\textbf{Question.} I am writing a small SCF code for gate-oxide clusters in a basis of overlapping atomic orbitals, so every iteration has to solve $HC=SCE$. One set of notes tells me to Cholesky-factor $S$, another to orthogonalise the orbitals by Gram--Schmidt first. Are these different methods? Do the energies depend on how I number the orbitals, and what does each step cost? I would like an example small enough to do by hand, say one Si--O bond.

\textbf{Answer.} They are one method: the inverse Cholesky factor contains the Gram--Schmidt coefficients, and the reduced matrix is the Hamiltonian in the Gram--Schmidt basis. The energies are independent of the numbering.

\subsection*{Conventions}

Let $\chi=(\chi_1,\dots,\chi_n)$ be a row of linearly independent functions and $\hat H$ a Hermitian operator, held fixed during one SCF iteration. Define $S_{ij}=\langle\chi_i|\chi_j\rangle$ and $H_{ij}=\langle\chi_i|\hat H|\chi_j\rangle$, with the bracket antilinear in its first argument. An orbital $\chi c$ of energy $E$ satisfies
\begin{equation}
Hc=E\,Sc. \label{eq:gen}
\end{equation}
Since $c^\dagger Sc=\|\chi c\|^2>0$ for $c\neq0$, the overlap matrix is positive definite. By the Cholesky theorem it has a unique factorisation $S=LL^\dagger$ with $L$ lower triangular and $L_{jj}>0$. Writing $L^{-\dagger}=(L^{-1})^\dagger$, define the reduced matrix
\begin{equation}
A=L^{-1}HL^{-\dagger}. \label{eq:A}
\end{equation}

\subsection*{One bond, two functions}

The smallest basis with an overlap to remove has two functions. Take a real, normalised orbital $\chi_1$ on the oxygen site and another, $\chi_2$, on the silicon site:
\begin{equation}
H=\begin{pmatrix}a&t\\ t&b\end{pmatrix},\qquad
S=\begin{pmatrix}1&s\\ s&1\end{pmatrix},\qquad
r=\sqrt{1-s^2},
\end{equation}
with real $a,b,t$ and $|s|<1$.

\emph{By Cholesky.} Matching the entries of $LL^T$ to those of $S$ gives $L_{11}=1$, $L_{21}=s$ and $L_{22}=r$, so
\begin{equation}
L=\begin{pmatrix}1&0\\ s&r\end{pmatrix},\qquad
L^{-T}=\begin{pmatrix}1&-s/r\\ 0&1/r\end{pmatrix}. \label{eq:L2}
\end{equation}
Multiplying out \eqref{eq:A},
\begin{equation}
A=\begin{pmatrix}a&(t-sa)/r\\ (t-sa)/r&(b-2st+s^2a)/r^2\end{pmatrix}. \label{eq:A2}
\end{equation}

\emph{By Gram--Schmidt.} Keep $\chi_1$ and subtract from $\chi_2$ its projection on $\chi_1$. The remainder $\chi_2-s\chi_1$ has squared norm $1-2s^2+s^2=r^2$, hence
\begin{equation}
\phi_1=\chi_1,\qquad \phi_2=\frac{\chi_2-s\chi_1}{r}. \label{eq:GS2}
\end{equation}
These coefficients are the columns of $L^{-T}$ in \eqref{eq:L2}. The matrix elements $\langle\phi_i|\hat H|\phi_j\rangle$ are $a$, $(t-sa)/r$ and $(b-2st+s^2a)/r^2$, which reproduces \eqref{eq:A2}.

\emph{Eigenvalues.} From \eqref{eq:A2}, $\operatorname{tr}A=(a+b-2st)/r^2$ and $\det A=(ab-t^2)/r^2$. The secular determinant of the original problem is therefore
\begin{equation}
\begin{aligned}
\det(H-ES)&=r^2E^2-(a+b-2st)E+ab-t^2\\
&=r^2\det(A-E\mathbf{1}).
\end{aligned} \label{eq:det2}
\end{equation}
Both problems have the roots
\begin{equation}
E_\pm=\frac{A_{11}+A_{22}}{2}\pm\Delta,\qquad
\Delta=\sqrt{\delta^2+A_{12}^2},\qquad
\delta=\frac{A_{22}-A_{11}}{2}. \label{eq:E2}
\end{equation}

\emph{Eigenvectors.} For $\Delta>0$ define $\theta$ by $\cos2\theta=\delta/\Delta$ and $\sin2\theta=-A_{12}/\Delta$. The eigenvectors of $A$ are then $y_-=(\cos\theta,\sin\theta)^T$ and $y_+=(-\sin\theta,\cos\theta)^T$. Inserting \eqref{eq:GS2} into the orbitals $\phi y_\pm$ gives their coefficients in the original basis, $c_\pm=L^{-T}y_\pm$:
\begin{equation}
c_-=\begin{pmatrix}\cos\theta-(s/r)\sin\theta\\ (\sin\theta)/r\end{pmatrix},\qquad
c_+=\begin{pmatrix}-\sin\theta-(s/r)\cos\theta\\ (\cos\theta)/r\end{pmatrix}. \label{eq:c2}
\end{equation}

\emph{The other order.} Starting from $\chi_2$ gives $\phi_1'=\chi_2$ and $\phi_2'=(\chi_1-s\chi_2)/r$. The reduced matrix $A'$ is \eqref{eq:A2} with $a$ and $b$ exchanged. Since $\chi_2=s\phi_1+r\phi_2$,
\begin{equation}
\phi'=\phi Q,\qquad A'=Q^TAQ,\qquad
Q=\begin{pmatrix}s&r\\ r&-s\end{pmatrix}.
\end{equation}
The matrix $Q$ is orthogonal, so $A'$ and $A$ have the same eigenvalues.

\subsection*{With numbers}

Assume the model parameters $a=-14$~eV, $b=-8$~eV, $t=-7$~eV and $s=0.3$, so that $r=0.9539$. The results below belong to this model. Evaluating \eqref{eq:A2}, \eqref{eq:E2} and \eqref{eq:c2} separately for each order gives:

\begin{center}
\begin{tabular}{lrr}
\hline
 & O first & Si first\\
\hline
$A_{11}$ (eV) & $-14.000$ & $-8.000$\\
$A_{12}$ (eV) & $-2.935$ & $-4.822$\\
$A_{22}$ (eV) & $-5.560$ & $-11.560$\\
$\theta$ (rad) & $0.304$ & $0.962$\\
\hline
$E_-$ (eV) & $-14.920$ & $-14.920$\\
$E_+$ (eV) & $-4.640$ & $-4.640$\\
O coefficient of $c_-$ & $0.860$ & $0.860$\\
Si coefficient of $c_-$ & $0.314$ & $0.314$\\
\hline
\end{tabular}
\end{center}

The upper four rows describe the intermediate basis and change with the order. The lower four describe the solution of \eqref{eq:gen} and agree. In the normalisation $c_-^TSc_-=1$, the squares of the two coefficients contribute $0.838$ and the overlap term contributes $0.162$.

Which quantities depend on the numbering when the overlap takes other values? The plot shows the second diagonal element of the reduced matrix for each order, together with the energies $E_\pm$, as $s$ varies at fixed $a=-14$ eV, $b=-8$ eV and $t=-7$ eV. The elements $A_{22}$ and $A'_{22}$ follow different curves, but both stay between the same two energies, which are drawn only once because the two orders give identical values at every $s$.

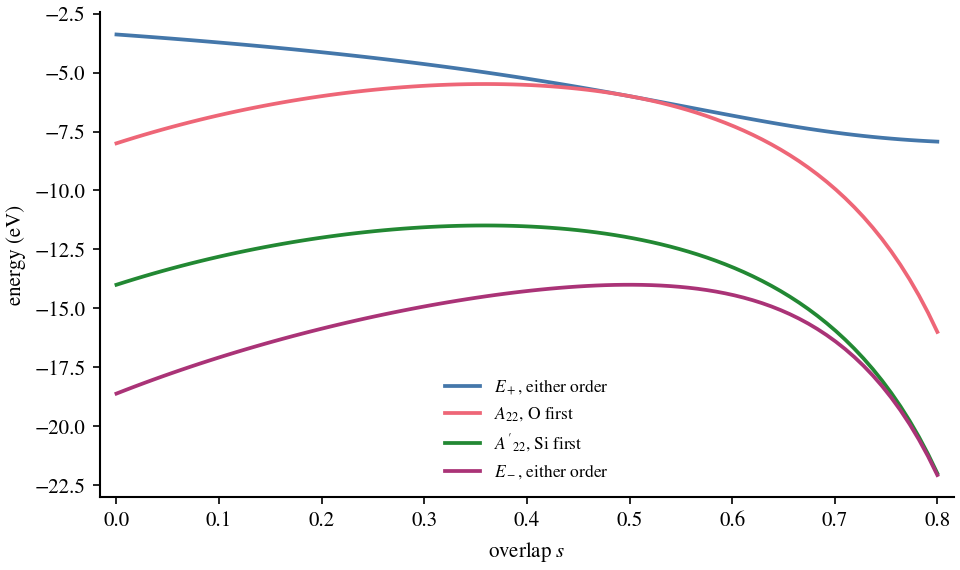

\subsection*{The general statement}

For any $n$, definition \eqref{eq:A} gives $H-ES=L(A-E\mathbf{1})L^\dagger$, and so
\begin{equation}
\det(H-ES)=\Big(\prod_{j=1}^nL_{jj}^2\Big)\det(A-E\mathbf{1}).
\end{equation}
The eigenvalues coincide, multiplicities included; in \eqref{eq:det2} the prefactor is $r^2$. Renumbering permutes the rows and columns of $H-ES$ alike and leaves its determinant, hence the energies, unchanged.

The same factorisation shows that $c$ solves \eqref{eq:gen} if and only if $y=L^\dagger c$ solves $Ay=Ey$. If the columns of $Y$ are orthonormal eigenvectors of the Hermitian matrix $A$, then
\begin{equation}
C=L^{-\dagger}Y,\qquad C^\dagger SC=Y^\dagger Y=\mathbf{1}.
\end{equation}

Now put $\phi=\chi L^{-\dagger}$. Its overlap matrix is $L^{-1}SL^{-\dagger}=\mathbf{1}$ and its Hamiltonian matrix is $A$. The inverse relation $\chi=\phi L^\dagger$ reads $\chi_j=\sum_{i\le j}\phi_iL_{ji}^*$, and orthonormality gives $L_{ji}^*=\langle\phi_i|\chi_j\rangle$. Solving for the last term,
\begin{equation}
\phi_j=\frac{1}{L_{jj}}\Big(\chi_j-\sum_{i<j}\phi_i\langle\phi_i|\chi_j\rangle\Big).
\end{equation}
Because $\phi_j$ is normalised and $L_{jj}>0$, the divisor is the norm of the bracket. This is the Gram--Schmidt recursion in the given order. Thus $L_{jj}$ is the distance of $\chi_j$ from the span of its predecessors, and the entries to its left are the conjugated projections. In the bond model these are $r$ and $s$.

\subsection*{Costs}

Take dense real matrices, and count each addition, subtraction, multiplication, division or square root as one operation. The diagonalisation of $A$ is a separate step and is not included.

\emph{Factorisation.} Column by column, $S=LL^T$ gives
\begin{equation}
L_{jj}=\Big(S_{jj}-\sum_{p<j}L_{jp}^2\Big)^{1/2},\qquad
L_{ij}=\frac{S_{ij}-\sum_{p<j}L_{ip}L_{jp}}{L_{jj}}\quad(i>j).
\end{equation}
Column $j$ has $n-j+1$ entries at $2j-1$ operations each, so
\begin{equation}
N_{\mathrm{fac}}=\sum_{j=1}^n(n-j+1)(2j-1)=\frac{n(n+1)(2n+1)}{6}=\frac{n^3}{3}+O(n^2).
\end{equation}

\emph{Back-transformation.} Solving $L^Tc=y$ by substitution takes $\sum_{i=1}^n(2i-1)=n^2$ operations. For $k$ vectors, $N_{\mathrm{back}}=kn^2$.

\emph{Reduction.} Forming $A$ by two triangular solves with $n$ right-hand sides each takes $2n^3$ operations. To use the symmetry, split off the first row and column, leaving blocks of order $m$:
\begin{equation}
L=\begin{pmatrix}\lambda&0\\ \ell&\tilde L\end{pmatrix},\quad
H=\begin{pmatrix}\eta&h^T\\ h&\tilde H\end{pmatrix},\quad
A=\begin{pmatrix}\alpha&z^T\\ z&\tilde A\end{pmatrix}.
\end{equation}
Comparing blocks in $H=LAL^T$ gives
\begin{equation}
\begin{gathered}
\alpha=\eta/\lambda^2,\qquad g=(\alpha/2)\,\ell,\qquad w=h/\lambda-g,\\
\tilde Lz=w-g,\qquad
\tilde L\tilde A\tilde L^T=\tilde H-\ell w^T-w\ell^T.
\end{gathered}
\end{equation}
The last equation is the same problem with one dimension fewer. The scalars $\alpha$ and $\alpha/2$ take 3 operations, the vectors $g$, $w$ and $w-g$ take $4m$, the solve for $z$ takes $m^2$, and updating one triangle of $\tilde H$ takes $2m(m+1)$. These add to $3(m+1)^2$. Counting every step down to $m=0$ in this way,
\begin{equation}
N_{\mathrm{red}}=\sum_{m=0}^{n-1}3(m+1)^2=\frac{n(n+1)(2n+1)}{2}=n^3+O(n^2).
\end{equation}

With four orbitals on each atom of the bond, $n=8$, the factorisation takes $204$ operations and the reduction takes $612$, against $1024$ for two full solves. Both $N_{\mathrm{fac}}$ and $N_{\mathrm{red}}$ exceed their leading terms by the factor $(1+1/n)(1+1/(2n))=1.20$. Back-transforming $k=4$ vectors takes $256$ operations.

At fixed geometry and basis, $S$ is the same in every SCF iteration. One factorisation therefore serves the whole cycle, and each iteration spends $N_{\mathrm{red}}+kn^2$ operations on passing to the Gram--Schmidt basis and back.